\section{Band-tail recombination on both sides of $T=T^*$}

Let recombination centres lie at depth $\eta\ge 0$ below the conduction-band edge, with density per unit energy
\begin{equation}
g(\eta)=\frac{N}{kT^*}\,e^{-\eta/kT^*}.
\end{equation}
The model diode is a p-i-n structure of the microcrystalline-silicon type under forward bias $V$. Its premises are as follows.
\begin{itemize}
\item Electrons and holes obey Boltzmann statistics and have the same capture coefficient $c$ at every centre.
\item Hole emission from the centres is neglected, and $np-n_i^2$ is replaced by $np$.
\item The current density is $J=qwU$, where $U$ is the recombination rate at the plane $n=p$ and the effective width $w$ does not depend on $V$.
\end{itemize}
The quasi-Fermi levels are separated by $qV$, so at this plane $n=p=n_i e^{qV/2kT}$. A centre at depth $\eta$ has the emission density $n_1=N_c e^{-\eta/kT}$. The Shockley--Read--Hall rate, summed over the centres, is
\begin{equation}
U=\int_0^\infty g(\eta)\,\frac{c\,np}{n+p+N_c e^{-\eta/kT}}\,d\eta .
\end{equation}
Define $a=T/T^*$, $r=(n+p)/N_c$ and $z=\eta/kT$, and then put $y=e^{-z}$. Since $np=r^2N_c^2/4$,
\begin{equation}
U=\frac{cNN_c\,a}{4}\,r^2 I_a(r),\qquad
I_a(r)=\int_0^\infty\frac{e^{-az}}{r+e^{-z}}\,dz=\int_0^1\frac{y^{a-1}}{r+y}\,dy .
\label{eq:tailrate}
\end{equation}
The ideality factor $m$ is defined by the local slope at fixed $T$. Because $r\propto e^{qV/2kT}$,
\begin{equation}
\frac1m=\frac{kT}{q}\frac{d\ln J}{dV}=\frac12\frac{d\ln U}{d\ln r}
=1+\frac12\frac{d\ln I_a}{d\ln r}.
\label{eq:slope}
\end{equation}

\subsection*{A wrong attempt for $T>T^*$}

\textbf{The derivation in this subsection is wrong for $T>T^*$.} Substitute $y=rt$ in $I_a$. Since $r\ll1$, replace the upper limit $1/r$ by infinity:
\begin{equation}
I_a(r)=r^{a-1}\int_0^{1/r}\frac{t^{a-1}}{1+t}\,dt
\;\approx\; r^{a-1}\int_0^{\infty}\frac{t^{a-1}}{1+t}\,dt .
\label{eq:faulty}
\end{equation}
The last integral is treated as a constant, so $U\propto r^{1+a}$ and
\begin{equation}
\frac1m=\frac12\left(1+\frac{T}{T^*}\right)\qquad\text{(wrong for }T>T^*).
\end{equation}
For a diode at 350 K with an assumed tail temperature $T^*$ of 250 K, this gives the wrong answer $m=$ 0.833.

\subsection*{The symptom}

Differentiating $I_a$ under the integral sign turns \eqref{eq:slope} into
\begin{equation}
\frac1m=1-\frac{1}{2I_a(r)}\int_0^1\frac{r}{r+y}\,\frac{y^{a-1}}{r+y}\,dy .
\end{equation}
For $0<y<1$ the factor $r/(r+y)$ lies between 0 and 1, so the subtracted term lies between 0 and $1/2$. Hence
\begin{equation}
1<m<2
\end{equation}
for every $a>0$ and $r>0$. An ideality factor below 1 contradicts the rate from which it was supposedly derived.

\subsection*{The faulty line}

The fault is the replacement of the upper limit in \eqref{eq:faulty}. At large $t$ the integrand behaves as $t^{a-2}$. The integral to infinity therefore converges for $0<a<1$ and diverges for $a\ge1$, where the supposed constant does not exist.

The energy integral shows which centres carry the rate. Where $e^{-z}\gg r$, the integrand of $I_a$ is approximately $e^{(1-a)z}$. For $T<T^*$ it grows with depth until $e^{-z}$ is comparable with $r$, which is near the electron quasi-Fermi level. For $T>T^*$ it falls with depth, and the centres at the tail edge dominate.

\subsection*{The mended derivation}

Keep the finite limit and write $I_a=r^{a-1}K(r)$ with
\begin{equation}
K(r)=\int_0^{1/r}\frac{t^{a-1}}{1+t}\,dt,\qquad
\frac{dK}{dr}=-\frac{r^{-a}}{1+r}.
\end{equation}
Then
\begin{equation}
\frac{d\ln I_a}{d\ln r}=a-1+\frac{r}{K}\frac{dK}{dr}
=a-1-\frac{1}{(1+r)I_a(r)},
\end{equation}
and \eqref{eq:slope} becomes
\begin{equation}
\frac1m=\frac12\left(1+\frac{T}{T^*}\right)-\frac{1}{2(1+r)\,I_a(r)} .
\label{eq:mended}
\end{equation}
The wrong attempt lost the second term. As $r\to0$, $I_a$ tends to $\int_0^1y^{a-2}\,dy$. This is infinite for $a\le1$ and equals $1/(a-1)$ for $a>1$. Therefore
\begin{equation}
\frac1m\;\to\;
\begin{cases}
\dfrac12\left(1+\dfrac{T}{T^*}\right), & T\le T^*,\\[2ex]
1, & T>T^* .
\end{cases}
\end{equation}
In this limit $m$ runs from 2 for $T\ll T^*$ to 1 at $T=T^*$, and it stays at 1 above $T^*$.

\subsection*{The size of the error}

For the model diode at 350 K, assume also $N_c=$ 2 × 10¹⁹ cm$^{-3}$ and $n_i=$ 10¹¹ cm$^{-3}$. At a bias of 0.5 V, $r=$ 3.98 × 10⁻⁵, and \eqref{eq:mended} gives $m=$ 1.005. The wrong value 0.833 is too low by 17.1 \%.

The two curves of $m$ nearly coincide well below $T=T^*$ and separate around it: the full result \eqref{eq:mended} levels off just above 1, while the formula of the wrong attempt keeps falling. They are drawn against $T/T^*$ by varying $T^*$ at $T=$ 350 K and a bias of 0.5 V, so that $r$ stays at 3.98 × 10⁻⁵.

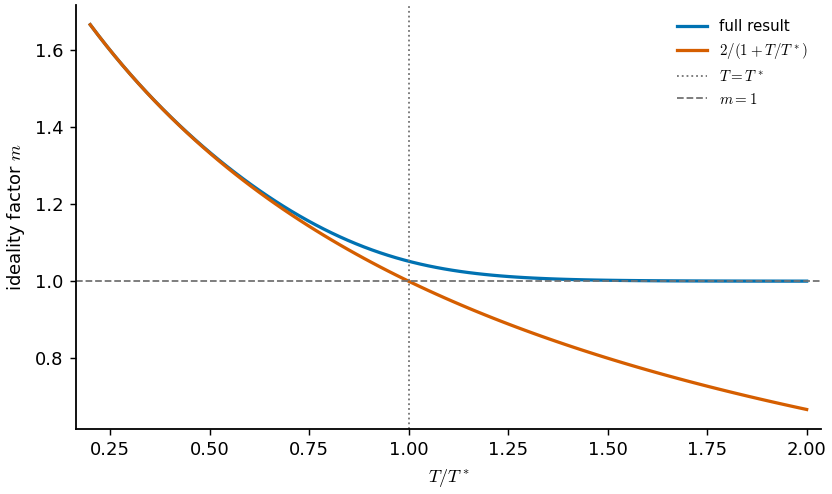

The error grows when a current is extrapolated. Let the current be known at 0.3 V and sought at 0.5 V. The growth factors are:
\begin{center}
\begin{tabular}{lc}
\hline
Method & $J(V_2)/J(V_1)$\\
\hline
Wrong attempt, $r^{1+a}$ & 2860\\
Limit $m=1$, $r^2$ & 758\\
Full rate \eqref{eq:tailrate}, $r^2I_a(r)$ & 746\\
\hline
\end{tabular}
\end{center}
Relative to the full rate of the model, the wrong attempt overestimates the current at the higher bias by a factor of 3.83.